\section*{Linear relations among cubic Madelung constants}

\subsection*{Premises and conventions}

The crystal is an infinite array of fixed point charges in vacuum, periodic on a simple cubic lattice of edge $a$. Positions are written $\mathbf r=a\mathbf x$, with $x=|\mathbf x|$, and $\mathbf n$, $\mathbf m$ run over integer triples. The cube holds $\nu$ formula units, with charges $zeq_j$ at $\mathbf x_j$. Here $e$ is the elementary charge, the $q_j$ are integers without a common factor, and $z$ is a common scale. Units are SI.

\begin{enumerate}
\item The cube is neutral: $\sum_j q_j=0$.
\item The potential has the period of the lattice, so the mean electric field vanishes.
\item The zero of potential is its average over the cube.
\item The energy per cube is $\frac12\sum_i zeq_i\phi_i$, where $\phi_i$ is the potential at site $i$ with the Coulomb term of the charge on that site removed.
\end{enumerate}

The Madelung constant $M$, referred to the cube edge, is defined through the energy per formula unit:
\begin{equation}
E=-M\,\frac{z^2e^2}{4\pi\varepsilon_0a}.
\label{eq:def}
\end{equation}
A constant added to all $\phi_i$ drops out of the energy by premise 1. Hence $M$ is independent of the choice in premise 3.

\subsection*{The Wigner potential}

Let $\psi(\mathbf r)$ be the potential of a simple cubic lattice of unit charges in a uniform neutralising background, normalised to behave as $1/r$ at a charge. The dimensionless function $u(\mathbf x)=a\psi(a\mathbf x)$ is periodic and obeys
\begin{equation}
\nabla^2u=-4\pi\Big[\sum_{\mathbf n}\delta(\mathbf x-\mathbf n)-1\Big],
\qquad \int_{\rm cube}u\,d^3x=0 .
\label{eq:poisson}
\end{equation}

\emph{Uniqueness.} Two periodic solutions with the same source differ by a periodic harmonic function $w$. Green's identity gives $\int_{\rm cube}|\nabla w|^2d^3x=0$, because the contributions of opposite faces cancel. So $w$ is constant, and it vanishes if both solutions have zero mean.

\emph{Symmetry.} Permutations and sign changes of the coordinates leave \eqref{eq:poisson} unchanged. By uniqueness they leave $u$ unchanged.

The eight points $\mathbf s$ whose coordinates are $0$ or $\frac12$ therefore fall into four classes, with 1, 3, 3 and 1 members. Define
\begin{equation}
\begin{aligned}
u_0&=\lim_{x\to0}\big[u(\mathbf x)-1/x\big], & u_1&=u(\tfrac12,0,0),\\
u_2&=u(\tfrac12,\tfrac12,0), & u_3&=u(\tfrac12,\tfrac12,\tfrac12).
\end{aligned}
\label{eq:four}
\end{equation}

\emph{Superposition.} In $\sum_jq_ju(\mathbf x-\mathbf x_j)$ the backgrounds cancel by premise 1. The sum is periodic and has zero mean. By uniqueness it is the potential of the crystal in units of $ze/4\pi\varepsilon_0a$. Removing the term $q_i/|\mathbf x-\mathbf x_i|$ at site $i$ gives
\begin{equation}
\phi_i=\frac{ze}{4\pi\varepsilon_0a}\,v_i,\qquad
v_i=q_iu_0+\sum_{j\ne i}q_j\,u(\mathbf x_i-\mathbf x_j),
\label{eq:site}
\end{equation}
where $j$ runs over one cube. Premise 4 and \eqref{eq:def} then give
\begin{equation}
M=-\frac1{2\nu}\sum_iq_iv_i .
\label{eq:M}
\end{equation}

\subsection*{Ewald evaluation}

The bracket in \eqref{eq:poisson} has Fourier coefficients 1 for $\mathbf m\ne0$ and 0 for $\mathbf m=0$. The Laplacian multiplies $e^{2\pi i\mathbf m\cdot\mathbf x}$ by $-4\pi^2m^2$. Thus, as a distribution,
\begin{equation}
u(\mathbf x)=\sum_{\mathbf m\ne0}\frac{e^{2\pi i\mathbf m\cdot\mathbf x}}{\pi m^2}.
\label{eq:fourier}
\end{equation}
Take $f(x)=\operatorname{erfc}(\eta x)/x$ with any $\eta>0$. Its Fourier transform follows from the angular integral and one integration by parts:
\begin{equation}
\begin{aligned}
\tilde f(k)&=\frac{4\pi}{k}\int_0^\infty\operatorname{erfc}(\eta x)\sin kx\,dx\\
&=\frac{4\pi}{k^2}\,\frac{2\eta}{\sqrt\pi}\int_0^\infty e^{-\eta^2x^2}(1-\cos kx)\,dx
=\frac{4\pi}{k^2}\big(1-e^{-k^2/4\eta^2}\big).
\end{aligned}
\end{equation}
The limit $k\to0$ is $\tilde f(0)=\pi/\eta^2$. Poisson summation over the lattice, whose cell has unit volume, gives
\begin{equation}
\sum_{\mathbf n}f(|\mathbf x-\mathbf n|)=\frac{\pi}{\eta^2}
+\sum_{\mathbf m\ne0}\frac{1-e^{-\pi^2m^2/\eta^2}}{\pi m^2}\,e^{2\pi i\mathbf m\cdot\mathbf x}.
\end{equation}
Subtract this from \eqref{eq:fourier} and pair $\mathbf m$ with $-\mathbf m$:
\begin{equation}
u(\mathbf x)=\sum_{\mathbf n}\frac{\operatorname{erfc}(\eta|\mathbf x-\mathbf n|)}{|\mathbf x-\mathbf n|}
+\sum_{\mathbf m\ne0}\frac{e^{-\pi^2m^2/\eta^2}}{\pi m^2}\cos(2\pi\mathbf m\cdot\mathbf x)-\frac{\pi}{\eta^2}.
\label{eq:ewald}
\end{equation}
Both sums converge absolutely. The total is independent of $\eta$, since \eqref{eq:fourier} is.

At the origin the $\mathbf n=0$ term, less $1/x$, is $-\operatorname{erf}(\eta x)/x\to-2\eta/\sqrt\pi$. Hence
\begin{equation}
u_0=\sum_{\mathbf n\ne0}\frac{\operatorname{erfc}(\eta n)}{n}
+\sum_{\mathbf m\ne0}\frac{e^{-\pi^2m^2/\eta^2}}{\pi m^2}-\frac{\pi}{\eta^2}-\frac{2\eta}{\sqrt\pi}.
\label{eq:ewald0}
\end{equation}
With $\eta=\sqrt\pi$ and all components of $\mathbf n$ and $\mathbf m$ between $-2$ and $2$,
\begin{equation}
\begin{aligned}
u_0&=-2.837297, & u_1&=-0.095932,\\
u_2&=-0.582522, & u_3&=-0.801936.
\end{aligned}
\label{eq:values}
\end{equation}
The choice $\eta=2$ gives the same digits.

\subsection*{Halving the lattice}

Eight copies of the lattice, shifted by the vectors $\mathbf s$, form a simple cubic lattice of half the edge. The corresponding identity is
\begin{equation}
\sum_{\mathbf s}u(\mathbf x-\mathbf s)=2u(2\mathbf x).
\label{eq:half}
\end{equation}
\emph{Proof.} By \eqref{eq:poisson} the Laplacian of the left side is $-4\pi[\sum_{\mathbf n}\delta(\mathbf x-\mathbf n/2)-8]$. That of the right side is $-32\pi[\sum_{\mathbf n}\delta(2\mathbf x-\mathbf n)-1]$. They agree because $\delta(2\mathbf x-\mathbf n)=\frac18\delta(\mathbf x-\mathbf n/2)$. Both sides are periodic with zero mean, so uniqueness gives \eqref{eq:half}.

\emph{First consequence.} Let $x\to0$. Up to terms that vanish in the limit, the left side is $1/x+u_0+3u_1+3u_2+u_3$ and the right side is $1/x+2u_0$. Therefore
\begin{equation}
u_0=3u_1+3u_2+u_3 .
\label{eq:rule}
\end{equation}
Any three of the four values fix the fourth.

\emph{Second consequence.} Put $\mathbf x=\mathbf t=(\frac14,\frac14,\frac14)$. The eight arguments $\mathbf t-\mathbf s$ are $(\pm\frac14,\pm\frac14,\pm\frac14)$, and by symmetry $u$ has the same value at all of them. The right side is $2u_3$, so
\begin{equation}
u(\mathbf t)=\tfrac14u_3 .
\label{eq:quarter}
\end{equation}

The potential $u$ falls with distance from the charge and levels off at $u_1$, $u_2$ and $u_3$ along the edge, the face diagonal and the body diagonal of the cube, respectively. The curves are \eqref{eq:ewald} with $\eta=\sqrt\pi$ at the points $(\xi,0,0)$, $(\xi,\xi,0)$ and $(\xi,\xi,\xi)$, for $\xi$ from $\frac14$ to $\frac12$. The curve for the body diagonal starts at $u(\mathbf t)=-0.2005$ and ends at $u_3=-0.8019$, four times that value, as \eqref{eq:quarter} requires.

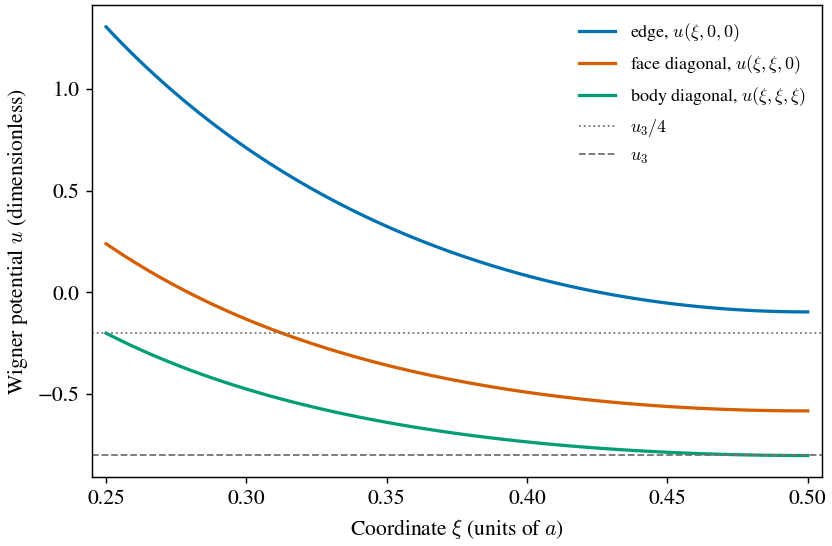

\subsection*{The CsCl, NaCl, ZnS and CaF$_2$ structures}

Let $\mathcal F$ be the face-centred set $(0,0,0)$, $(\frac12,\frac12,0)$, $(\frac12,0,\frac12)$, $(0,\frac12,\frac12)$. Unit charges on $\mathcal F$ contribute $u_0+3u_2$ to $v_i$ at each of their own sites. Write $v_+$ and $v_-$ for cation and anion sites. In the first three structures the anion set is a translate of the cation set and $q=\pm1$. Since $u$ is even, $v_-=-v_+$, and \eqref{eq:M} reduces to $M=-v_+$.

\emph{CsCl} ($\nu=1$). The cation is at the origin and the anion at $(\frac12,\frac12,\frac12)$. Then $v_+=u_0-u_3$ and
\begin{equation}
M_{\rm CsCl}=u_3-u_0 .
\label{eq:cscl}
\end{equation}

\emph{NaCl} ($\nu=4$). Cations occupy $\mathcal F$ and anions the other four points $\mathbf s$, three of class $u_1$ and one of class $u_3$. With \eqref{eq:rule},
\begin{equation}
M_{\rm NaCl}=-(u_0+3u_2-3u_1-u_3)=-6u_2 .
\label{eq:nacl}
\end{equation}

\emph{Zinc blende} ($\nu=4$). Cations occupy $\mathcal F$ and anions $\mathcal F+\mathbf t$. Modulo lattice vectors, each cation--anion separation has the form $(\pm\frac14,\pm\frac14,\pm\frac14)$. By \eqref{eq:quarter},
\begin{equation}
v_+=u_0+3u_2-4u(\mathbf t)=(u_0-u_3)+3u_2 .
\end{equation}
Comparison with \eqref{eq:cscl} and \eqref{eq:nacl} gives the first relation:
\begin{equation}
\boxed{M_{\rm ZnS}=\tfrac12M_{\rm NaCl}+M_{\rm CsCl}}
\label{eq:zns}
\end{equation}
Charges $\pm2e$ correspond to $z=2$ in \eqref{eq:def}, with the same $M$.

\emph{Fluorite} ($\nu=4$). Charges $q=2$ occupy $\mathcal F$, and charges $q=-1$ the eight points $\mathbf t-\mathbf s$. A cation sees its own set and eight anions at separations equivalent to $\mathbf t$. An anion sees four cations at such separations, and its own set at the separations $\mathbf s$. With \eqref{eq:rule} and \eqref{eq:quarter},
\begin{equation}
\begin{aligned}
v_+&=2(u_0+3u_2)-8u(\mathbf t)=-2M_{\rm ZnS},\\
v_-&=8u(\mathbf t)-(u_0+3u_1+3u_2+u_3)=2(u_3-u_0)=2M_{\rm CsCl}.
\end{aligned}
\end{equation}
Equation \eqref{eq:M} gives $M=-\frac18(8v_+-8v_-)=2M_{\rm ZnS}+2M_{\rm CsCl}$. Inserting \eqref{eq:zns} yields the second relation:
\begin{equation}
\boxed{M_{\mathrm{CaF_2}}=M_{\rm NaCl}+4M_{\rm CsCl}}
\label{eq:caf2}
\end{equation}

\subsection*{The perovskite and ReO$_3$ structures}

In cubic $ABX_3$ ($\nu=1$) put $B$ at the origin and $A$ at $(\frac12,\frac12,\frac12)$. Put $X$ at $(\frac12,0,0)$, $(0,\frac12,0)$ and $(0,0,\frac12)$. Neutrality requires $q_A+q_B+3q_X=0$. The separation $B$--$X$ is of class $u_1$, both $A$--$X$ and $X$--$X$ are of class $u_2$, and $A$--$B$ is of class $u_3$. Equation \eqref{eq:site} becomes
\begin{equation}
\begin{aligned}
v_A&=q_Au_0+3q_Xu_2+q_Bu_3,\\
v_B&=q_Bu_0+3q_Xu_1+q_Au_3,\\
v_X&=q_Xu_0+q_Bu_1+(q_A+2q_X)u_2 .
\end{aligned}
\label{eq:abx}
\end{equation}
Collecting terms in $M=-\frac12(q_Av_A+q_Bv_B+3q_Xv_X)$ gives
\begin{equation}
M=-\tfrac12(q_A^2+q_B^2+3q_X^2)u_0-3q_Bq_Xu_1-3q_X(q_A+q_X)u_2-q_Aq_Bu_3 .
\label{eq:Mabx}
\end{equation}
Let P denote the perovskite with $(q_A,q_B,q_X)=(1,2,-1)$. Let R denote the ReO$_3$ structure, which has the $A$ site empty and charges $(0,3,-1)$; the charges $(0,6,-2)$ are the case $z=2$. Then
\begin{equation}
M_{\rm P}=-4u_0+6u_1-2u_3,\qquad M_{\rm R}=-6u_0+9u_1-3u_2 .
\label{eq:PR}
\end{equation}
Solve \eqref{eq:rule}, \eqref{eq:cscl} and \eqref{eq:nacl} for $u_1$, $u_2$, $u_3$:
\begin{equation}
u_1=\tfrac16M_{\rm NaCl}-\tfrac13M_{\rm CsCl},\qquad
u_2=-\tfrac16M_{\rm NaCl},\qquad
u_3=u_0+M_{\rm CsCl}.
\end{equation}
Substitution in \eqref{eq:PR} gives
\begin{equation}
\begin{aligned}
M_{\rm P}&=-6u_0+M_{\rm NaCl}-4M_{\rm CsCl},\\
M_{\rm R}&=-6u_0+2M_{\rm NaCl}-3M_{\rm CsCl}.
\end{aligned}
\end{equation}
The term in $u_0$ cancels in the difference, which is the third relation:
\begin{equation}
\boxed{M_{\rm R}=M_{\rm P}+M_{\rm NaCl}+M_{\rm CsCl}}
\label{eq:third}
\end{equation}
For P, \eqref{eq:abx} and \eqref{eq:nacl} also fix the potential difference between the cation sites:
\begin{equation}
v_A-v_B=-(u_0+3u_2-3u_1-u_3)=M_{\rm NaCl}.
\label{eq:diff}
\end{equation}

The three relations hold under premises 1--4, for the stated positions and charges, with each constant referred to its own cube edge. Replacing $a$ in \eqref{eq:def} by the shortest cation--anion distance $d$ replaces $M$ by $Md/a$. The values \eqref{eq:values} give:

\begin{center}
\begin{tabular}{llrcr}
\hline
Structure & Charges $q$ & $M$ & $d/a$ & $Md/a$\\
\hline
CsCl & $1,-1$ & 2.03536 & $\sqrt3/2$ & 1.76267\\
NaCl & $1,-1$ & 3.49513 & $1/2$ & 1.74756\\
ZnS & $1,-1$ & 3.78293 & $\sqrt3/4$ & 1.63806\\
CaF$_2$ & $2,-1$ & 11.63658 & $\sqrt3/4$ & 5.03878\\
P & $1,2,-1$ & 12.37747 & $1/2$ & 6.18873\\
R & $3,-1$ & 17.90796 & $1/2$ & 8.95398\\
\hline
\end{tabular}
\end{center}

\subsection*{Numerical illustration: KMgF$_3$ and its framework with the $A$ site empty}

The compiled room-temperature lattice constant of cubic KMgF$_3$ is $a=3.9897$~\AA\ (Vaitheeswaran 2007). The assumed point charges, in units of $e$, are $q_A=1$ on K, $q_B=2$ on Mg and $q_X=-1$ on F, which is P with $z=1$. For the ReO$_3$ structure take a model with the same edge and assumed charges $q_A=0$, $q_B=3$ and $q_X=-1$, which is R with $z=1$. The results below belong to these point-charge models.

The unit of potential is $U=e/4\pi\varepsilon_0a=3.6092$~V. With $\phi_i=Uv_i$ from \eqref{eq:abx} and $E=-MeU$ from \eqref{eq:PR}:

\begin{center}
\begin{tabular}{lrrrr}
\hline
Model & $\phi_A$ (V) & $\phi_B$ (V) & $\phi_X$ (V) & $E$ (eV)\\
\hline
KMgF$_3$ (P) & $-9.72$ & $-22.34$ & $11.65$ & $-44.67$\\
ReO$_3$ structure (R) & $-2.38$ & $-29.68$ & $13.41$ & $-64.63$\\
\hline
\end{tabular}
\end{center}

The potentials are measured from the cell average, and $\phi_A$ in the second row is the potential at the empty site. By \eqref{eq:diff} the K site lies $M_{\rm NaCl}U=12.61$~V above the Mg site. Moving one unit of positive charge from $A$ to $B$ in each cube turns P into R. By \eqref{eq:third} this changes the electrostatic energy per formula unit by
\begin{equation}
E_{\rm R}-E_{\rm P}=-(M_{\rm NaCl}+M_{\rm CsCl})\,eU=-19.96\ \text{eV}.
\end{equation}